Dear colleague,

The first calculation below is **wrong**: it puts the Stevens ratios 5 and −21 into a crystal field written in Wybourne normalisation. After rotation to the trigonal axis it retains the components with $q$ a multiple of 3, and it gives the right ratios between the retained coefficients within each rank but the wrong strength of the field. I show you the symptom, isolate the faulty line, mend the derivation and work out the error for a model of Fe²⁺ in rhombohedrally distorted FeO.

## Conventions and model

In Wybourne normalisation the crystal-field energy of one electron is

$$V=\sum_{k,q}B^k_q\,C^k_q(\theta,\phi),\qquad C^k_q=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq},\tag{1}$$

with Condon–Shortley phases and with the radial average included in the coefficients. I drop the constant $k=0$. Since $V$ is real, $B^k_{-q}=(-1)^qB^{k*}_q$, and since the site is a centre of inversion, $k$ is even.

The unprimed axes run along the cube edges. At the undistorted site the fourfold axis $z$ restricts $q$ to multiples of 4, and the mirror $y\to-y$ makes the coefficients real. The parts of rank 4 and 6 are therefore

$$V_k=B^k_0\left[C^k_0+\rho_k\left(C^k_4+C^k_{-4}\right)\right],\qquad \rho_k=B^k_4/B^k_0.\tag{2}$$

The primed axes are $x'\parallel[11\bar2]$, $y'\parallel[\bar110]$ and $z'\parallel[111]$. They are reached with the $zyz$ Euler angles $\alpha=\pi/4$, $\beta=\arccos(1/\sqrt3)$ and $\gamma=0$. With the Wigner matrix $D^k_{mq}=e^{-im\alpha}d^k_{mq}(\beta)e^{-iq\gamma}$, the harmonics obey $C^k_m(\theta,\phi)=\sum_qD^{k*}_{mq}C^k_q(\theta',\phi')$, so that $B'^k_q=\sum_mB^k_mD^{k*}_{mq}$. Because $e^{\pm4i\alpha}=-1$, the field (2) has the primed coefficients

$$B'^k_q=B^k_0\left[d^k_{0q}-\rho_k\left(d^k_{4q}+d^k_{-4,q}\right)\right].\tag{3}$$

The reduced matrix is given by Wigner's sum over the integers $n$ for which both binomial coefficients are nonzero:

$$d^k_{mq}=\sqrt{\frac{(k+m)!\,(k-m)!}{(k+q)!\,(k-q)!}}\sum_n(-1)^{m-q+n}\binom{k+q}{n}\binom{k-q}{m-q+n}\left(\cos\frac\beta2\right)^{2k+q-m-2n}\left(\sin\frac\beta2\right)^{m-q+2n}.\tag{4}$$

My model of the iron site has six point charges $-Ze$, with an assumed $Z$ = 2, at the distance $R=a/2$. Here $a$ = 4.334 Å is the lattice constant of rock-salt FeO (compiled value, listed by Kolorenč 2008). For an electron taken to lie inside the sphere of radius $R$, the multipole expansion of the Coulomb energy gives

$$B^k_q=g_k\sum_{i=1}^6C^{k*}_q(\theta_i,\phi_i),\qquad g_k=\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{\langle r^k\rangle}{R^{k+1}}.\tag{5}$$

I assume $\langle r^2\rangle$ = 0.5 Å² and $\langle r^4\rangle$ = 0.5 Å⁴, so the energies below are those of the model and not of the material. Then $g_2$ = 1.42 eV and $g_4$ = 0.301 eV. With $C^k_0=P_k(\cos\theta)$, the two axial and four equatorial charges give $B^4_0=g_4[2P_4(1)+4P_4(0)]=\tfrac72g_4$, which is 1.05 eV. The corresponding sum for rank 2 vanishes.

I confine the ion to the high-spin term $^5D$ of $3d^6$, without spin–orbit coupling or exchange with its neighbours. Five electrons of one spin fill the five orbitals and contribute the trace of $V$, which is zero. The orbital levels are thus those of the sixth electron, with matrix elements

$$\langle m|C^k_q|m'\rangle=5(-1)^m\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}\begin{pmatrix}2&k&2\\-m&q&m'\end{pmatrix}.\tag{6}$$

The triangle rule removes rank 6 from these levels, and I carry it along as a property of the potential. For a field with threefold symmetry about $z'$, the state $m=0$ is uncoupled, while the pairs $(2,-1)$ and $(-2,1)$ form two blocks with equal eigenvalues. The first block is

$$\frac1{21}\begin{pmatrix}B'^4_0-6B'^2_0&-\sqrt{35}\,B'^4_3\\-\sqrt{35}\,B'^4_3&3B'^2_0-4B'^4_0\end{pmatrix}.$$

The spectrum consists of a singlet $E_0$ and two doublets $E_\pm$:

$$E_0=\tfrac27\left(B'^2_0+B'^4_0\right),\qquad E_\pm=\frac{-3\left(B'^2_0+B'^4_0\right)\pm\sqrt{\left(9B'^2_0-5B'^4_0\right)^2+140\left(B'^4_3\right)^2}}{42}.\tag{7}$$

## The wrong attempt

**W1.** "A cubic field has the ratios 5 and −21." Put $\rho_4=5$ and $\rho_6=-21$ into (2).

**W2.** "The new axis is threefold." Evaluate (3) for $q=0,\pm3,\pm6$ and set the other components to zero. For rank 4 this gives $B'^4_0/B^4_0$ = −2.71 and $B'^4_3/B^4_0$ = 3.24. For rank 6 it gives $B'^6_0/B^6_0$ = 17.7, $B'^6_3/B^6_0$ = 10.7 and $B'^6_6/B^6_0$ = 11.2.

**W3.** The two rank-4 coefficients have the ratio $B'^4_3/B'^4_0=-\sqrt{10/7}$. With $B'^2_0=0$ and $B'^4_0<0$, equation (7) gives $E_0=E_-=\tfrac27B'^4_0$ and $E_+=-\tfrac37B'^4_0$. This is a triplet below a doublet, the pattern of an octahedral site, with the gap

$$\Delta=E_+-E_-=-\tfrac57B'^4_0.\tag{8}$$

**W4 (wrong answer).** The cubic gap of the model is $\Delta$ = 2.04 eV.

## The symptom

The matrix $D^k$ is unitary, so a rotation conserves $\sum_q|B^k_q|^2$ within each rank. In units of $(B^4_0)^2$, the rank-4 sum before the rotation is $1+2\rho_4^2=51$. The three components kept in W2 add up to 28.4. The remainder must lie in the components that were set to zero without being calculated.

Indeed, for $q=1,2,4$ equation (3) gives $B'^4_q/B^4_0$ = 1.29, −2.59 and −1.71. A field with a threefold axis along $[111]$ cannot contain these components, so the field of W1 is not cubic.

You can see the same defect in the spectrum, which a rotation also conserves. In the unprimed frame, (2) and (6) give the following levels, in units of $B^4_0/21$:

| Orbital | Energy |
|---|---|
| $3z^2-r^2$ | $6$ |
| $x^2-y^2$ | $1+\sqrt{70}\,\rho_4$ |
| $xz$, $yz$ | $-4$ |
| $xy$ | $1-\sqrt{70}\,\rho_4$ |

With $\rho_4=5$, the doublet and the triplet are each split by $(5\sqrt{70}-5)B^4_0/21$, or 1.85 eV, although no charge has been displaced. The attempt has four distinct levels in one frame and two in the other.

## The faulty line

The fault is in W1. Step W2 is valid for a cubic field, and here it conceals the fault.

The numbers 5 and −21 belong to the Stevens combinations $O_4^0+5\,O_4^4$ and $O_6^0-21\,O_6^4$. Up to a factor common to all $q$ of one rank, the Stevens operators $O_k^q$ represent the unnormalised angular functions

$$o_4^0=35\cos^4\theta-30\cos^2\theta+3,\qquad o_4^4=\sin^4\theta\cos4\phi,$$

$$o_6^0=231\cos^6\theta-315\cos^4\theta+105\cos^2\theta-5,\qquad o_6^4=(11\cos^2\theta-1)\sin^4\theta\cos4\phi.$$

Their relation to the harmonics in (1) depends on $q$:

$$C^4_0=\frac{o_4^0}{8},\quad C^4_4+C^4_{-4}=\frac{\sqrt{70}}{8}\,o_4^4,\quad C^6_0=\frac{o_6^0}{16},\quad C^6_4+C^6_{-4}=\frac{3\sqrt{14}}{16}\,o_6^4.$$

Substitution in (2) gives

$$V_4=\frac{B^4_0}{8}\left(o_4^0+u\,o_4^4\right),\qquad V_6=\frac{B^6_0}{16}\left(o_6^0+w\,o_6^4\right),\qquad u=\sqrt{70}\,\rho_4,\quad w=3\sqrt{14}\,\rho_6.\tag{9}$$

The Stevens ratios are thus $u$ and $w$. Line W1 assigned their values to $\rho_4$ and $\rho_6$, which amounts to taking $u$ = 41.8 and $w$ = −236.

## The mended derivation

I now leave the ratios open and let the symmetry fix them. Evaluating (3) and (4) for every $q\ge0$, and expressing $\rho_4$ and $\rho_6$ through $u$ and $w$, gives the complete rotated field:

| $q$ | $B'^4_q/B^4_0$ | $B'^6_q/B^6_0$ |
|---|---|---|
| 0 | $-\frac{1}{18}(u+7)$ | $\frac{2}{27}(3-w)$ |
| 1 | $\frac{\sqrt{10}}{90}(u-5)$ | $-\frac{\sqrt{21}}{378}(w+21)$ |
| 2 | $-\frac{\sqrt{10}}{45}(u-5)$ | $-\frac{\sqrt{105}}{756}(w+21)$ |
| 3 | $\frac{\sqrt{70}}{126}(u+7)$ | $\frac{\sqrt{210}}{324}(3-w)$ |
| 4 | $-\frac{\sqrt{70}}{180}(u-5)$ | $\frac{\sqrt{14}}{189}(w+21)$ |
| 5 | none | $\frac{\sqrt{154}}{756}(w+21)$ |
| 6 | none | $\frac{\sqrt{231}}{324}(3-w)$ |

A rotation by $2\pi/3$ about $z'$ multiplies $B'^k_q$ by $e^{2\pi iq/3}$. Invariance requires the rows $q=1,2,4,5$ to vanish, and hence $u=5$ and $w=-21$. These conditions are also sufficient, because the fourfold rotation about $z$, the threefold rotation about $z'$ and the inversion generate the full cubic group. By (9), the Wybourne ratios are

$$\boxed{\frac{B^4_4}{B^4_0}=\sqrt{\frac5{14}},\qquad\frac{B^6_4}{B^6_0}=-\sqrt{\frac72}.}\tag{10}$$

The remaining rows give

$$\boxed{B'^4_0=-\frac23B^4_0,\qquad\frac{B'^4_3}{B'^4_0}=-\sqrt{\frac{10}7},}\tag{11}$$

$$\boxed{B'^6_0=\frac{16}9B^6_0,\qquad\frac{B'^6_3}{B'^6_0}=\frac{\sqrt{210}}{24},\qquad\frac{B'^6_6}{B'^6_0}=\frac{\sqrt{231}}{24}.}\tag{12}$$

If you reverse $x'$ and $y'$ by choosing $\gamma=\pi$, each coefficient is multiplied by $(-1)^q$. Both $q=3$ ratios then change sign, while their magnitudes and the $q=0$ and $q=6$ coefficients stay the same.

Both symptoms have now gone. The rank-4 sum rule reads

$$1+\frac{u^2}{35}=\frac{(u+7)^2}{84}+\frac{(u-5)^2}{60},$$

where the last term collects the components discarded in W2 and vanishes at $u=5$. The unprimed levels become $6$ (twice) and $-4$ (three times) in units of $B^4_0/21$. Their gap, $\Delta=\tfrac{10}{21}B^4_0$, agrees with (8) and (11).

The plot below shows the three terms of this sum rule against $u$ at fixed $B^4_0$: the sum over all $q$, the part kept in W2 and the part discarded there. The discarded part vanishes only at the cubic value $u=5$, where the kept part touches the full sum. At the value $u$ = 41.8 of line W1, the kept part is only 28.4 out of 51.

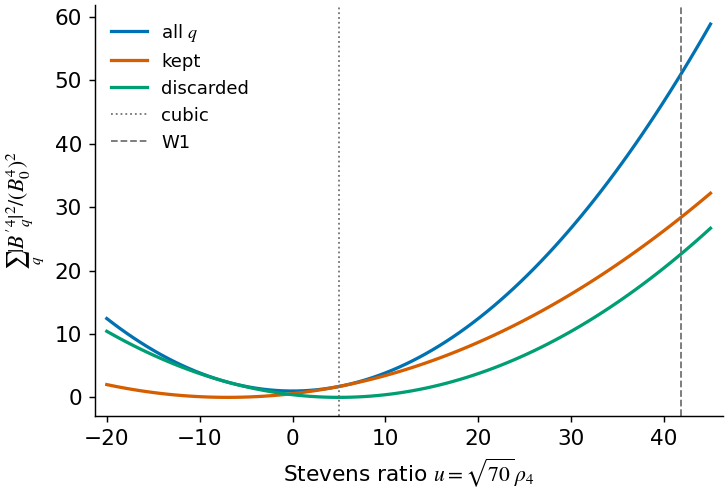

The table also explains why W3 looked right. Within each rank the rows with $q$ a multiple of 3 share one factor, $u+7$ or $3-w$, which cancels from their ratios. Discarding the other rows is the same as averaging the field over the three rotations about $[111]$. These permute $x$, $y$ and $z$ cyclically, so they turn the tetragonal field of W1 into a cubic one. Its strength exceeds the correct strength by the factors

$$f_4=\frac{u+7}{12}=\frac{7+5\sqrt{70}}{12},\qquad f_6=\frac{3-w}{24}=\frac{1+21\sqrt{14}}{8},$$

that is, $f_4$ = 4.07 and $f_6$ = 9.95. A check of the trigonal ratios after step W2 therefore cannot detect the slip.

## The size of the error in the FeO model

In the primed frame, three charges lie at a polar angle $\vartheta$ and at the azimuths $\pi$ and $\pm\pi/3$, with the other three opposite them. The cubic site has $\vartheta=\beta$. I model the rhombohedral distortion as an elongation along $[111]$ at fixed $R$, with $\vartheta=\beta-\eta$ and an assumed $\eta$ = 0.02 rad. Equation (5) gives

$$B'^2_0=3g_2\left(3\cos^2\vartheta-1\right),\qquad B'^4_0=6g_4P_4(\cos\vartheta),\qquad B'^4_3=\frac{3\sqrt{35}}2\,g_4\sin^3\vartheta\cos\vartheta.\tag{13}$$

At $\vartheta=\beta$ these are $0$, $-\tfrac73g_4$ and $\tfrac{\sqrt{70}}3g_4$, which confirms (11) without a rotation matrix. The distortion changes them by $b^2_0$ = 242 meV, $b^4_0$ = −25.8 meV and $b^4_3$ = −13.0 meV. I add these same changes to the wrong and to the mended cubic coefficients and use (7). The trigonal splitting of the triplet is $\tau=E_0-E_-$.

| Quantity | Wrong | Mended |
|---|---|---|
| $\Delta$, undistorted (eV) | 2.04 | 0.502 |
| $B'^4_0$, distorted (eV) | −2.89 | −0.729 |
| $B'^4_3$, distorted (eV) | 3.41 | 0.827 |
| $E_+-E_-$, distorted (eV) | 2.08 | 0.542 |
| $\tau$, distorted (meV) | 93.3 | 97.2 |

The slip makes the separation of the doublets too large by 1.53 eV, a factor of 3.83. The trigonal splitting comes out too small by 4.0 percent.

The splitting is less affected because the eigenvectors of a cubic field do not depend on its strength. In the block $(2,-1)$ the lower eigenvector is $\sqrt{2/3}\,|2\rangle+\sqrt{1/3}\,|{-1}\rangle$ in both calculations. First-order perturbation theory in the changes $b^k_q$ then gives

$$\tau^{(1)}=\frac{27\,b^2_0+20\,b^4_0+2\sqrt{70}\,b^4_3}{63},$$

which is 92.0 meV in both. The factor $f_4$ first enters $\tau$ at second order, through the mixing of the two doublets across the gap.

If you work backwards from a given cubic gap, W2 and (8) return a $B^4_0$ that is $1/f_4$, or 24.6 percent, of the correct value. You can catch this before rotating by comparing the field along $x$ with the field along $z$. By (9), the quotient is $(u+3)/8$ for rank 4 and $-(w+5)/16$ for rank 6. Line W1 makes these 5.60 and 14.4, whereas the ratios (10) make both equal to 1, as equivalent cube axes require.

With best regards